# Why does trapped electron charge close the memory window from the erased side?

**Question.** I cycle a FLOTOX-type test capacitor with fixed Fowler–Nordheim pulses. Electrons enter the floating gate from the channel during program and return to the channel during erase. The same uniform tunnel oxide serves for injection and for sensing the threshold. Suppose electrons become trapped in this oxide, farther from each electrode than the tunnelling distance. Why should the programmed threshold stay fixed while the erased one rises by $|Q|d/(\varepsilon\alpha_G)$, wherever the charge sits? And how does $|Q|$ grow with the number of cycles? I would like two independent derivations.

---

**Answer.** Each pulse fixes the field at its own cathode, while the threshold senses the field at the channel. In program the cathode is the channel, so the trapped charge drops out. In erase the cathode is the floating gate, and the whole trapped charge lies between the controlled field and the sensed one.

## Conventions and result

The channel surface is at $x=0$ and the floating gate at $x=d$. The channel surface is a conducting plane at zero potential, and contact potentials are set to zero. With potential $\phi$, define $F=d\phi/dx$, so that positive $F$ drives electrons toward the gate.

All charges and capacitances are per unit tunnel-oxide area. The trapped charge is $-|Q|$, the oxide permittivity is $\varepsilon$, and $C_{pp}$ is the capacitance between floating and control gates. The coupling ratio is

$$\alpha_G=\frac{C_{pp}}{C_{pp}+\varepsilon/d}.$$

The threshold $V_T$ is the control-gate voltage at which $F(0)=F_{th}$. Program uses $V_P>0$ and ends at $F(0)=F_p$. Erase uses $V_E<0$ and ends at $F(d)=-F_e$. The result is

$$\Delta V_{T,P}=0,\qquad \Delta V_{T,E}=\frac{|Q|d}{\varepsilon\alpha_G},\qquad |Q|=qN_0\left[1-e^{-\sigma nQ_{cyc}/q}\right].$$

Here $N_0$ is the trap density per area, $\sigma$ the capture cross-section and $q>0$ the elementary charge. $Q_{cyc}$ is the magnitude of charge tunnelling per cycle, summed over both directions and averaged over the $n$ cycles.

## Derivation 1: Poisson's equation and charge conservation

Let the trapped charge density be $-\rho(x)$, with $\int_0^d\rho\,dx=|Q|$ and centroid $\bar x$. Poisson's equation gives

$$F(x)=F(0)+\frac1\varepsilon\int_0^x\rho(x')\,dx',\qquad F(d)=F(0)+\frac{|Q|}{\varepsilon}.$$

A second integration gives the floating-gate potential:

$$V_{FG}=F(0)d+\frac{|Q|(d-\bar x)}{\varepsilon}.$$

The charge on the two faces of the floating gate is

$$Q_{FG}=\varepsilon F(d)+C_{pp}(V_{FG}-V_{CG}).$$

Inserting the two preceding results,

$$Q_{FG}=(\varepsilon+C_{pp}d)F(0)+|Q|\left[1+\frac{C_{pp}(d-\bar x)}{\varepsilon}\right]-C_{pp}V_{CG}.$$

Between the end of a pulse at control-gate voltage $V$ and the threshold reading, $Q_{FG}$ and $\rho(x)$ are unchanged. Equating the two expressions removes the bracket, and with it the centroid. Since $\varepsilon+C_{pp}d=C_{pp}d/\alpha_G$,

$$V_T=V-\frac{d}{\alpha_G}\left[F_{end}(0)-F_{th}\right].$$

**Program.** Here $F_{end}(0)=F_p$, so

$$V_{T,P}=V_P-\frac{d}{\alpha_G}(F_p-F_{th}),$$

which does not contain $|Q|$.

**Erase.** Here $F_{end}(d)=-F_e$, so $F_{end}(0)=-F_e-|Q|/\varepsilon$ and

$$V_{T,E}=V_E+\frac{d}{\alpha_G}\left(F_e+F_{th}+\frac{|Q|}{\varepsilon}\right).$$

The last term is the stated rise.

**Filling.** Let $\Phi$ be the accumulated tunnel charge per area, counted positive in both directions. Empty traps capture at a rate proportional to their number:

$$\frac{d|Q|}{d\Phi}=\frac{\sigma}{q}\left(qN_0-|Q|\right).$$

With $|Q|=0$ at $\Phi=0$, this integrates to $|Q|=qN_0(1-e^{-\sigma\Phi/q})$. Setting $\Phi=nQ_{cyc}$ gives the stated law.

## Derivation 2: the tunnelling transient and trap survival

This route follows the threshold through the pulse and obtains the end field from the tunnelling law.

At fixed charges, a change $\delta V$ of control-gate voltage changes the field everywhere in the tunnel oxide by $\alpha_G\delta V/d$, by capacitive division. At $V=V_T$ the channel field is $F_{th}$. Hence at any voltage

$$F(0)=F_{th}+\frac{\alpha_G}{d}(V-V_T).$$

At threshold, the tunnel-oxide field and $V_{FG}$ are fixed for a given trapped charge. Added floating-gate charge therefore resides on the upper face, and $\delta V_T=-\delta Q_{FG}/C_{pp}$.

**Program.** With current magnitude $J=AF^2e^{-B/F}$ at cathode field $F=F(0)$, the threshold rises at $dV_T/dt=J/C_{pp}$. Therefore

$$\frac{dF}{dt}=-\frac{J}{K},\qquad K=\frac{C_{pp}d}{\alpha_G},\qquad \frac{d}{dt}e^{B/F}=\frac{AB}{K}.$$

Starting from $F_i$, a pulse of length $t_p$ ends at

$$F_{end}=\frac{B}{\ln\left(e^{B/F_i}+ABt_p/K\right)}.$$

When $e^{B/F_i}$ is dropped against $ABt_p/K$, the end field is $F_c=B/\ln(ABt_p/K)$. It contains neither the starting state nor $|Q|$. The relation between $F(0)$ and $V_T$ then gives

$$V_{T,P}=V_P-\frac{d}{\alpha_G}(F_c-F_{th}).$$

**Erase.** The cathode field is now $G=-F(d)$. Gauss's law across the trapped charge gives

$$G=\frac{\alpha_G}{d}(V_T-V_E)-F_{th}-\frac{|Q|}{\varepsilon}.$$

Since $dV_T/dt=-J(G)/C_{pp}$, $G$ obeys the same differential equation as $F$ did. With the same $A$, $B$ and $t_p$, it ends at $F_c$. Solving for the threshold,

$$V_{T,E}=V_E+\frac{d}{\alpha_G}\left(F_c+F_{th}+\frac{|Q|}{\varepsilon}\right).$$

The shifts are again zero and $|Q|d/(\varepsilon\alpha_G)$.

**Filling.** Let $S\Phi/q$ electrons cross an area $S$ at independent, uniformly distributed positions. One crossing misses a given trap with probability $1-\sigma/S$. The probability that the trap is still empty is

$$\left(1-\frac{\sigma}{S}\right)^{S\Phi/q}\longrightarrow e^{-\sigma\Phi/q}\qquad(S\to\infty).$$

The expected filled fraction is one minus this, which reproduces the filling law without a rate equation.

## Counting cycles when the window shrinks

Each half-cycle transfers $C_{pp}W$, where $W=V_{T,P}-V_{T,E}$. The charge per cycle therefore falls as the window closes:

$$Q_{cyc}^{\rm now}=2C_{pp}\left(W_0-\frac{|Q|d}{\varepsilon\alpha_G}\right),$$

with $W_0$ the initial window. This is why $Q_{cyc}$ above is an average. Define

$$\theta=\frac{|Q|}{qN_0},\qquad k=\frac{2\sigma C_{pp}W_0}{q},\qquad r=\frac{qN_0d}{\varepsilon\alpha_GW_0}<1.$$

Treating $n$ as continuous, $d\theta/dn=k(1-\theta)(1-r\theta)$. Separation of variables gives

$$\theta=\frac{e^{(1-r)kn}-1}{e^{(1-r)kn}-r}.$$

## A worked model

Take $d=$ 9 nm, $V_P=$ 14 V, $V_E=$ −12 V and pulses of 0.01 s. The assumed model parameters are:

| Assumed parameter | Value |
|---|---:|
| relative permittivity | 3.9 |
| $\alpha_G$ | 0.7 |
| $A$ | 10⁻⁶ A/V² |
| $B$ | 25 V/nm |
| $F_{th}$ | 0.05 V/nm |
| tunnel barrier | 3 eV |
| $N_0$ | 10¹² cm⁻² |
| $\sigma$ | 10⁻¹⁸ cm² |

The end field is $F_c=$ 0.880 V/nm. The tunnelling distance, barrier energy divided by $qF_c$, is 3.41 nm. Twice this is less than $d$, which leaves a central region for the trapped charge.

The initial window is 3.37 V. After 20000 cycles the filled fraction is 0.511, and the average $Q_{cyc}$ is 5.72 × 10⁻⁶ C/cm², against 6.03 × 10⁻⁶ C/cm² at the start. The erased threshold has risen by 305 mV.

The programmed threshold stays level while the erased one climbs towards it and then saturates as the traps fill, leaving the window narrower but still open. Both thresholds are plotted against the number of cycles in the fixed-end-field result, with $V_P=$ 14 V, $V_E=$ −12 V, pulses of 0.01 s and the oxide and trap parameters held at the values above.

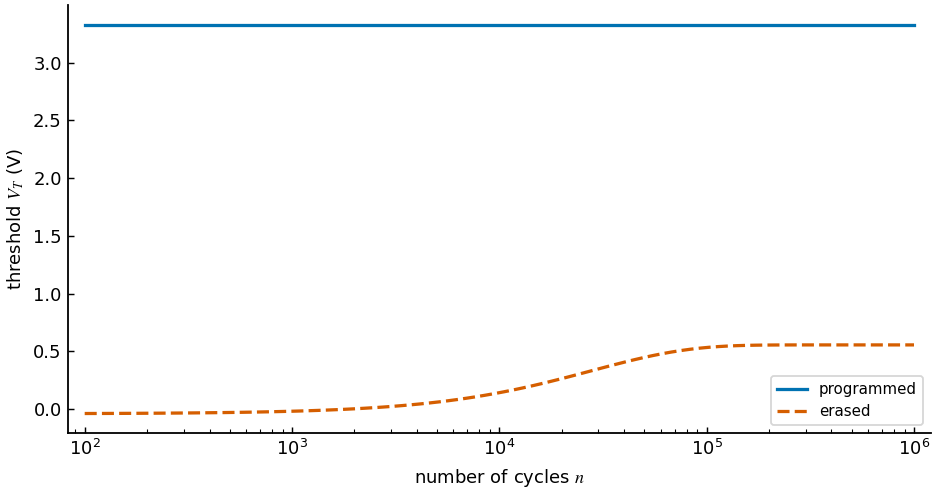

Keeping $e^{B/F_i}$ tests the fixed-end-field step. For repeated cycles at frozen $|Q|$, both pulses end at the field $F$ that solves

$$e^{B/F}=\exp\left[\frac{B}{\alpha_G(V_P-V_E)/d-F-|Q|/\varepsilon}\right]+\frac{ABt_p}{K}.$$

Comparing its solutions with and without the trapped charge, the programmed threshold rises by 0.35 mV and the erased one by 304 mV. In this model the programmed shift is below one hundredth of the erased shift.

## What each route assumes

**Both routes** assume:

- a laterally uniform oxide, used for both tunnelling and sensing;
- a conducting channel plane at fixed potential;
- trapped charge outside both tunnelling paths and frozen during a pulse and the following reading;
- initially empty traps that hold one electron each and do not release it;
- the same tunnel fluence at every trap depth.

**Derivation 1** takes the fixed cathode end fields as a premise and needs no particular tunnelling law. Its filling step assumes first-order capture.

**Derivation 2** assumes the Fowler–Nordheim law, rectangular pulses, equal $A$, $B$ and $t_p$ for both directions, and $e^{B/F_i}\ll ABt_p/K$. From these it derives the fixed end field. Its filling step assumes independent, uniformly distributed crossings.